# Dwell time, group delay and self-interference

## 1. Premises and conventions

A particle of mass $m$ moves along $x$ in a real, bounded, piecewise continuous potential $V(x)$ that does not depend on the energy $E$ and vanishes outside $0\le x\le L$. The energy is positive, and the time factor is $e^{-iEt/\hbar}$. We write

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad v=\frac{\hbar k}{m}.$$

The stationary state obeys

$$-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi, \tag{1}$$

with $\psi$ and $\psi'$ continuous. A prime on a wave function means $\partial/\partial x$; a subscript $E$ means $\partial/\partial E$ at fixed $x$. A wave of unit amplitude arrives from the left:

$$\psi=\begin{cases}e^{ikx}+r\,e^{-ikx}, & x\le 0,\\ A\,e^{ik(x-L)}, & x\ge L.\end{cases} \tag{2}$$

Thus $r$ is referred to the front face $x=0$, and $A$ is the transmitted amplitude at the back face. If the transmitted wave is written $t\,e^{ikx}$, then $A=t\,e^{ikL}$. Set

$$A=\sqrt T\,e^{i\phi_t},\qquad r=\sqrt R\,e^{i\phi_r}.$$

**Two kinds of time.** The incident wave has unit density and flux $v$. The *dwell time* is the probability stored in the barrier region divided by the incident flux:

$$\tau_d=\frac1v\int_0^L|\psi|^2\,dx. \tag{3}$$

The *group delays* come from a packet, that is, a superposition of the states (2) with real positive weights. At $x=0$ its incident part has the phase $-Et/\hbar$, which is stationary in $E$ at $t=0$. At $x=L$ the transmitted part has the phase $\phi_t-Et/\hbar$, and at $x=0$ the reflected part has $\phi_r-Et/\hbar$. These are stationary at

$$\tau_t=\hbar\frac{d\phi_t}{dE},\qquad \tau_r=\hbar\frac{d\phi_r}{dE}. \tag{4}$$

Where $r=0$ the phase $\phi_r$ is undefined. The product $R\tau_r$ is then read as $\hbar\,\mathrm{Im}(r^*r_E)$, which agrees with (4) wherever $r\neq0$.

The aim is to connect (3) with (4).

## 2. The amplitudes are smooth, and $T+R=1$

We are going to differentiate $r$ and $A$ in $E$, so we first show that this is allowed. Let $\chi$ solve (1) with $\chi(L)=1$ and $\chi'(L)=ik$. The equation is linear and its coefficients and starting values are smooth in $E$ for $E>0$, so $\chi$ and $\chi'$ are smooth in $E$ as well. Put

$$a=\chi(0),\qquad b=\frac{\chi'(0)}{ik}.$$

Since $\psi=A\chi$ in the barrier, matching at $x=0$ gives $1+r=Aa$ and $1-r=Ab$. Hence

$$A=\frac{2}{a+b},\qquad r=\frac{a-b}{a+b}. \tag{5}$$

> **Pause and predict.** Could the denominator $a+b$ vanish at some energy? Which conserved quantity would decide it?

The current decides it. Because $V$ and $E$ are real, $\chi''$ is a real multiple of $\chi$, so

$$\frac{d}{dx}\mathrm{Im}(\chi^*\chi')=\mathrm{Im}(\chi^*\chi'')=0.$$

At $x=L$ the conserved quantity equals $k$; at $x=0$ it equals $k\,\mathrm{Re}(a^*b)$. Therefore $\mathrm{Re}(a^*b)=1$, and

$$|a+b|^2-|a-b|^2=4\,\mathrm{Re}(a^*b)=4.$$

So $|a+b|^2\ge4$: the denominator does not vanish, and $r$ and $A$ are smooth in $E$. Division by $|a+b|^2$ gives $1-R=T$.

## 3. Differentiate the Schrödinger equation in energy

> **Pause and predict.** We need $\int|\psi|^2dx$, but know $\psi$ explicitly outside the barrier. What operation on (1) produces a bare $\psi$ that could be multiplied by $\psi^*$?

Differentiation in $E$ does. As $V$ is independent of $E$,

$$-\frac{\hbar^2}{2m}\psi_E''+(V-E)\psi_E=\psi. \tag{6}$$

The complex conjugate of (1) is

$$-\frac{\hbar^2}{2m}\psi^{*\prime\prime}+(V-E)\psi^*=0. \tag{7}$$

Multiply (6) by $\psi^*$ and (7) by $\psi_E$, then subtract. The terms with $V-E$ cancel:

$$|\psi|^2=\frac{\hbar^2}{2m}\left(\psi^{*\prime\prime}\psi_E-\psi^*\psi_E''\right)
=\frac{\hbar^2}{2m}\frac{d}{dx}\left(\psi^{*\prime}\psi_E-\psi^*\psi_E'\right).$$

The last equality holds because the two products $\psi^{*\prime}\psi_E'$ cancel. With

$$W(x)=\psi^{*\prime}\psi_E-\psi^*\psi_E',$$

which is continuous even where $V$ jumps, integration gives

$$\int_0^L|\psi|^2dx=\frac{\hbar^2}{2m}\,[W(L)-W(0)]. \tag{8}$$

The interior integral has become two boundary values.

## 4. Evaluate the two faces

**Back face.** From (2), $\psi(L)=A$ and $\psi'(L)=ikA$. Hence $\psi_E(L)=A_E$ and $\psi_E'(L)=ik_EA+ikA_E$, so

$$W(L)=-ikA^*A_E-A^*(ik_EA+ikA_E)=-2ikA^*A_E-ik_ET.$$

The polar form gives $A^*A_E=\tfrac12T_E+iT\,d\phi_t/dE$. Therefore

$$W(L)=2kT\frac{d\phi_t}{dE}-ikT_E-ik_ET. \tag{9}$$

**Front face.** Here

$$\psi=1+r,\quad \psi'=ik(1-r),\quad \psi_E=r_E,\quad \psi_E'=ik_E(1-r)-ikr_E.$$

> **Pause and predict.** The back face carried a single outgoing wave. The front face carries two waves. Which sort of term can appear here that had no counterpart in (9)?

A term linear in $r$ can appear, from the overlap of the incident and reflected waves. Insert the four values:

$$W(0)=-ik(1-r^*)r_E-(1+r^*)\left[ik_E(1-r)-ikr_E\right].$$

The terms $\mp ikr_E$ cancel and the terms $ikr^*r_E$ add:

$$W(0)=2ikr^*r_E-ik_E(1+r^*)(1-r).$$

Now $(1+r^*)(1-r)=1-R+r^*-r=1-R-2i\,\mathrm{Im}\,r$, and $r^*r_E=\tfrac12R_E+iR\,d\phi_r/dE$. Thus

$$W(0)=ikR_E-2kR\frac{d\phi_r}{dE}-ik_E(1-R)-2k_E\,\mathrm{Im}\,r. \tag{10}$$

**Difference.** Subtract (10) from (9). The imaginary terms are $-ik(T_E+R_E)$ and $-ik_E(T+R-1)$; both vanish because $T+R=1$ at every $E>0$. What remains is real, as (8) requires:

$$W(L)-W(0)=2k\left(T\frac{d\phi_t}{dE}+R\frac{d\phi_r}{dE}\right)+2k_E\,\mathrm{Im}\,r.$$

Insert this in (8) and divide by $v=\hbar k/m$:

$$\tau_d=\hbar\left(T\frac{d\phi_t}{dE}+R\frac{d\phi_r}{dE}\right)+\hbar\frac{k_E}{k}\,\mathrm{Im}\,r.$$

Since $k\propto\sqrt E$, we have $k_E/k=1/(2E)$. The result is

$$\boxed{\;\tau_d=T\tau_t+R\tau_r+\frac{\hbar\,\mathrm{Im}\,r}{2E}\;} \tag{11}$$

## 5. Why the last term is self-interference

Read (11) as

$$T\tau_t+R\tau_r=\tau_d+\tau_i,\qquad \tau_i=-\frac{\hbar\,\mathrm{Im}\,r}{2E}. \tag{12}$$

> **Pause and predict.** In front of the barrier the density is $|e^{ikx}+re^{-ikx}|^2$. What would you integrate to obtain $\tau_i$?

The density is $1+R+2\,\mathrm{Re}(re^{-2ikx})$. Its last part is the interference of the incident wave with its own reflection. The integral of this part over $x<0$ oscillates, so we give it a convergence factor $e^{\eta x}$ with $\eta>0$ and let $\eta\to0$ afterwards:

$$\lim_{\eta\to0^+}\int_{-\infty}^0 2\,\mathrm{Re}\left(re^{-2ikx}\right)e^{\eta x}dx
=\lim_{\eta\to0^+}2\,\mathrm{Re}\,\frac{r}{\eta-2ik}
=-\frac{\mathrm{Im}\,r}{k}.$$

Division by the incident flux $v$ gives

$$-\frac{m\,\mathrm{Im}\,r}{\hbar k^2}=-\frac{\hbar\,\mathrm{Im}\,r}{2E}=\tau_i.$$

So the averaged group delay counts the probability stored in the barrier plus the regularised interference density in front of it, both divided by the incident flux.

## 6. The rectangular barrier

Let $V=V_0$ for $0<x<L$, with $0<E<V_0$, and define

$$\kappa=\frac{\sqrt{2m(V_0-E)}}{\hbar},\qquad S=\sinh\kappa L,\qquad C=\cosh\kappa L.$$

The solution with $\psi(L)=A$ and $\psi'(L)=ikA$ is

$$\psi(x)=A\left[\cosh\kappa(L-x)-\frac{ik}{\kappa}\sinh\kappa(L-x)\right]. \tag{13}$$

At the front face this gives

$$1+r=A\left(C-\frac{ik}{\kappa}S\right),\qquad 1-r=A\left(C+\frac{i\kappa}{k}S\right).$$

Half the sum and half the difference yield

$$A=\frac{1}{C+i\beta S},\qquad r=-i\gamma SA,\qquad \beta=\frac{\kappa^2-k^2}{2k\kappa},\quad \gamma=\frac{\kappa^2+k^2}{2k\kappa}. \tag{14}$$

Because $\gamma^2-\beta^2=1$ and $C^2=1+S^2$,

$$T=\frac{1}{C^2+\beta^2S^2}=\frac1{1+\gamma^2S^2}.$$

> **Pause and predict.** Compare the phases of $r$ and $A$ in (14). What does this say about the two group delays?

The factor $-i\gamma S$ has the constant phase $-\pi/2$, so $\phi_r=\phi_t-\pi/2$ and the delays are equal: $\tau_t=\tau_r=\tau_g$. With $T+R=1$, (11) reduces to

$$\tau_g=\tau_d-\frac{\hbar\,\mathrm{Im}\,r}{2E}. \tag{15}$$

**Dwell time.** From (13), $|\psi|^2=T[\cosh^2\kappa(L-x)+(k^2/\kappa^2)\sinh^2\kappa(L-x)]$. The integrals of $\cosh^2$ and $\sinh^2$ over the barrier are $\sinh(2\kappa L)/(4\kappa)\pm L/2$, with the upper sign for $\cosh^2$. Hence

$$\tau_d=\frac{mT}{4\hbar k\kappa^3}\left[(\kappa^2+k^2)\sinh2\kappa L+2\kappa L(\kappa^2-k^2)\right]. \tag{16}$$

**Interference term.** As $\mathrm{Re}\,A=CT$, (14) gives

$$\mathrm{Im}\,r=-\gamma SCT=-\tfrac12\gamma T\sinh2\kappa L. \tag{17}$$

This is negative, so here $\tau_g>\tau_d$.

**Group delay.** Equation (15) now supplies $\tau_g$ without differentiating a phase. Using $\hbar/(2E)=m/(\hbar k^2)$,

$$\tau_g=\frac{mT}{4\hbar k\kappa^3}\left[\frac{(\kappa^2+k^2)^2}{k^2}\sinh2\kappa L+2\kappa L(\kappa^2-k^2)\right]. \tag{18}$$

## 7. The opaque limit

Let $\kappa L\to\infty$ at fixed $k$ and $\kappa$.

> **Pause and predict.** Will $\tau_d$ grow with $L$, or settle? Look at where $|\psi|^2$ is concentrated.

It settles. In this limit $T\sinh2\kappa L\to2/\gamma^2$, because $\sinh2\kappa L/S^2=2C/S\to2$, while $TL\to0$. With $1/\gamma^2=4k^2\kappa^2/(k^2+\kappa^2)^2$, equations (16), (18) and (17) become

$$\tau_d\to\frac{2mk}{\hbar\kappa(k^2+\kappa^2)},\qquad
\tau_g\to\frac{2m}{\hbar k\kappa},\qquad
\frac{\hbar\,\mathrm{Im}\,r}{2E}\to-\frac{2m\kappa}{\hbar k(k^2+\kappa^2)}. \tag{19}$$

They satisfy (15), since

$$\frac{2m}{\hbar k\kappa}\left(1-\frac{\kappa^2}{k^2+\kappa^2}\right)=\frac{2mk}{\hbar\kappa(k^2+\kappa^2)}.$$

The thickness has dropped out of all three. Their ratio is also simple. As $k^2+\kappa^2=2mV_0/\hbar^2$,

$$\frac{\tau_d}{\tau_g}\to\frac{k^2}{k^2+\kappa^2}=\frac{E}{V_0}. \tag{20}$$

## 8. Numerical illustration: an electron at a model gate oxide

An electron meets a model gate oxide at normal incidence. The barrier is rectangular, the bands are flat, and the conduction-band edges of the two electrodes are equal and define zero energy. One assumed effective mass of 0.5 electron masses holds throughout, and the assumed barrier height is 3 eV. The oxide thickness is 1 nm and the electron energy is 0.5 eV.

> **Pause and predict.** Use (20) to estimate which fraction of the group delay is dwell time before reading the table.

The wave numbers are $k=$ 2.56 nm⁻¹ and $\kappa=$ 5.73 nm⁻¹, so $\kappa L=$ 5.73. The transmission probability is $T=$ 2.35 × 10⁻⁵. Equations (16) to (18) give:

| Quantity | Value |
|---|---|
| Group delay $\tau_g$ | 0.589 fs |
| Interference term $\hbar\,\mathrm{Im}\,r/(2E)$ | −0.491 fs |
| Dwell time $\tau_d$ | 0.0981 fs |

The first two entries add up to the third, within rounding, as (15) demands. The ratio $\tau_d/\tau_g$ is 0.167, against $E/V_0=$ 0.167 from (20). The opaque formula in (19) gives a dwell time of 0.0981 fs; its relative difference from the finite-thickness value is 1.6 × 10⁻⁴. In this model, the larger part of the group delay belongs to the interference in front of the oxide, and the smaller part to probability stored inside it.

How thick must the barrier be before the delays stop depending on its thickness? The figure shows $\tau_g$ and its two parts, $\tau_d$ and $\tau_i=-\hbar\,\mathrm{Im}\,r/(2E)$, against $L$, with the electron energy held at 0.5 eV, the barrier height at 3 eV and the effective mass at 0.5 electron masses. All three start from zero and are nearly flat beyond about 0.5 nm, where $\tau_i$ makes up most of the group delay; the dwell time first passes through a maximum and then falls to its opaque limit.

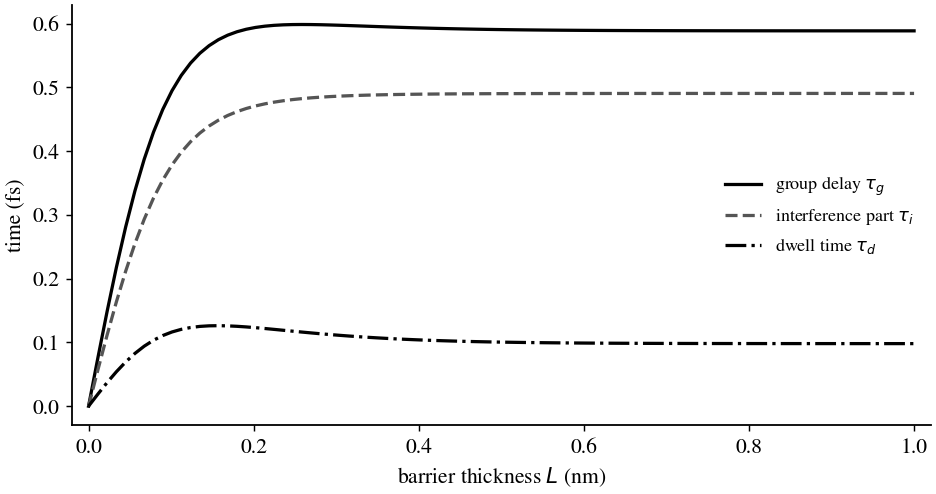

